\subsection*{Diffuse-layer excess of trace $\mathrm{Ca^{2+}}$ at charged silica}

\textbf{Result.} A planar silica wall at $x=0$ bounds dilute ammonia, treated as a 1:1 electrolyte with bulk number density $n$ of each monovalent ion. The wall has the reduced potential $e\psi(0)/k_BT=-y$ with $y>0$, and $\psi=0$ in the bulk. Free $\mathrm{Ca^{2+}}$ has the bulk number density $c$. Its excess over a solution of uniform density $c$, per wall area, is
\begin{equation}
\Gamma=\frac{2c}{\kappa}\,G,\qquad G=\frac{\exp(3y/2)-1}{3}+\exp(y/2)-1,\qquad \kappa^2=\frac{2e^2n}{\varepsilon k_BT}.
\label{eq:result}
\end{equation}
Here $e$ is the elementary charge and $\varepsilon=\varepsilon_r\varepsilon_0$ the permittivity. The premises are point ions in Boltzmann equilibrium with the mean potential, a uniform $\varepsilon$, and a $\mathrm{Ca^{2+}}$ charge that is dropped from Poisson's equation.

\textbf{Question.} The model bath is at 298 K with $n=$ 6 × 10¹⁷ cm$^{-3}$ and $c=$ 6 × 10¹¹ cm$^{-3}$. Assumed parameters are $\varepsilon_r=$ 80 and a negative wall potential of magnitude 100 mV. By what factor $f$ does $\Gamma$ respond to each of these changes, made separately at fixed $T$ and $\varepsilon$?
\begin{enumerate}
\item $c$ is doubled.
\item $n$ is multiplied by $r=$ 10 with a 1:1 salt, at fixed wall potential.
\item $n$ is multiplied by the same $r$, at fixed wall charge.
\item The magnitude of the wall potential falls to an assumed 80 mV, at fixed $n$ and $c$.
\end{enumerate}

\textbf{Answer by reasoning.}
\begin{enumerate}
\item $\Gamma$ is proportional to $c$, so it rises by $f=2$.
\item $G$ is fixed and $\kappa\propto\sqrt n$. The layer becomes thinner, and $\Gamma$ falls by $f=r^{-1/2}$.
\item The layer becomes thinner, and the same wall charge now needs a smaller $y$. Both effects lower $\Gamma$. With $t=\exp(y/2)$ and $a=t(t+1)$,
\begin{equation}
\left(\frac{\partial\ln\Gamma}{\partial\ln n}\right)_{\sigma,c}=-\frac{2(a+1)}{a+4},
\label{eq:exponent}
\end{equation}
which lies between $-1$ and $-2$. Hence $r^{-2}<f<r^{-1}$.
\item A weaker attraction lowers $\Gamma$. If $y$ falls by $\Delta$ and stays above $2\ln 2$, then $\exp(-3\Delta/2)<f<\exp(-\Delta)$.
\end{enumerate}

\textbf{Answer by calculation.} The initial state has $\kappa^{-1}=$ 9.73 nm, $y=$ 3.89 and $\Gamma=$ 1.41 × 10⁸ cm$^{-2}$. Equation \eqref{eq:result} gives

\begin{center}
\begin{tabular}{lccc}
Change & $f$, reasoning & $f$, calculation & new $\Gamma$ (cm$^{-2}$)\\
\hline
1. $c$ doubled & 2 & 2 & 2.81 × 10⁸\\
2. $n$ raised, fixed potential & $r^{-1/2}$ & 0.316 & 4.44 × 10⁷\\
3. $n$ raised, fixed charge & 0.0100 to 0.100 & 0.0179 & 2.52 × 10⁶\\
4. potential lowered & 0.311 to 0.459 & 0.325 & 4.56 × 10⁷
\end{tabular}
\end{center}

In change 3 the wall keeps 0.0801 negative elementary charges per nm$^2$, and $y$ falls to 1.88. The factor $f$ is the product of 0.316 from the thinner layer and 0.0567 from the smaller $G$. The same addition of salt therefore removes more of the excess at fixed charge than at fixed potential.

The plot below shows $f$ against $r$ for changes 2 and 3, starting from $y=$ 3.89 with $c$, $T$ and $\varepsilon$ held fixed. The fixed-charge curve stays between the bounds $r^{-1}$ and $r^{-2}$ and becomes less steep as added salt lowers $y$. The fixed-potential curve keeps its slope of $-1/2$, so the gap between the two responses widens with $r$.

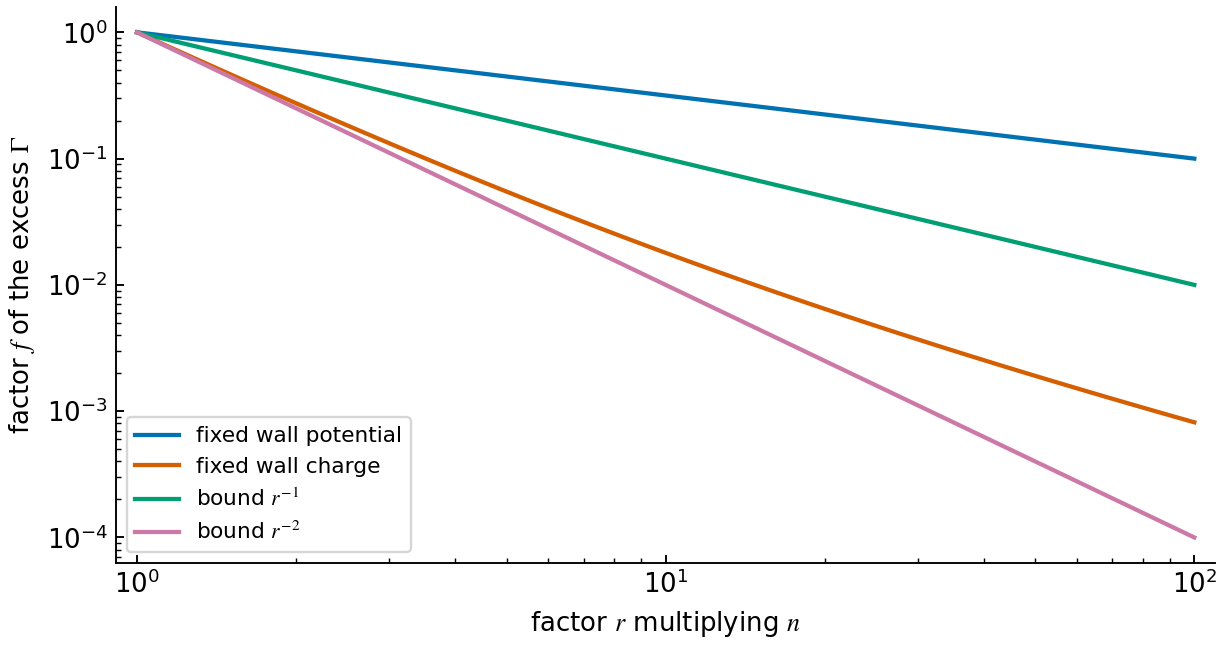

\textbf{Proof of the excess.} Let $u(x)=-e\psi/k_BT$. The monovalent cations and anions have densities $n\exp(u)$ and $n\exp(-u)$, so Poisson's equation reads $u''=\kappa^2\sinh u$. Multiplication by $u'$ and integration from the bulk, where $u=u'=0$, gives $u'^2=4\kappa^2\sinh^2(u/2)$. Since $u$ falls from $y$ to zero,
\begin{equation}
\frac{du}{dx}=-2\kappa\sinh\frac u2 .
\label{eq:slope}
\end{equation}
The divalent density is $c\exp(2u)$. Changing the variable from $x$ to $u$, and then to $w=\exp(u/2)$, yields
\begin{equation}
\Gamma=c\int_0^\infty(\exp(2u)-1)\,dx
=\frac c\kappa\int_0^y\frac{\exp(2u)-1}{2\sinh(u/2)}\,du
=\frac{2c}{\kappa}\int_1^t(w^2+1)\,dw .
\end{equation}
The last integral is $G=(t^3-1)/3+t-1$, which proves \eqref{eq:result}.

The ratio of $\mathrm{Ca^{2+}}$ charge to monovalent cation charge is $2c\exp(u)/n$, largest at the wall. Among the initial and changed states its maximum, reached in change 1, is 1.96 × 10⁻⁴.

\textbf{Proof of the fixed-charge response.} Gauss's law, with no field inside the silica, and \eqref{eq:slope} give the wall charge density
\begin{equation}
\sigma=-\frac{2\varepsilon\kappa k_BT}{e}\sinh\frac y2 .
\end{equation}
Fixed $\sigma$ thus keeps $\kappa(t-1/t)$ constant, so $d\ln t/d\ln\kappa=-(t^2-1)/(t^2+1)$. From $G=(t-1)(t^2+t+4)/3$ and $dG/dt=t^2+1$,
\begin{equation}
\frac{d\ln\Gamma}{d\ln\kappa}=-1-\frac{t(t^2-1)}{G}=-1-\frac{3a}{a+4}=-\frac{4(a+1)}{a+4}.
\end{equation}
Because $\ln\kappa$ changes by half the change of $\ln n$, \eqref{eq:exponent} follows. The fraction $2(a+1)/(a+4)$ increases with $a$, from 1 at $a=2$ (where $y=0$) towards 2 as $a\to\infty$. Integration over $\ln n$ gives the bounds of change 3.

\textbf{Proof of the potential response.} At fixed $\kappa$ and $c$,
\begin{equation}
\frac{d\ln\Gamma}{dy}=\frac{3t(t^2+1)}{2(t^3+3t-4)} .
\end{equation}
For $t>1$ the denominator is positive. The slope exceeds 1 because $t^3-3t+8=(t-1)^2(t+2)+6>0$. It is below $3/2$ when $t>2$, because then $t^3+t<t^3+3t-4$. Integration over $y$ gives the bounds of change 4.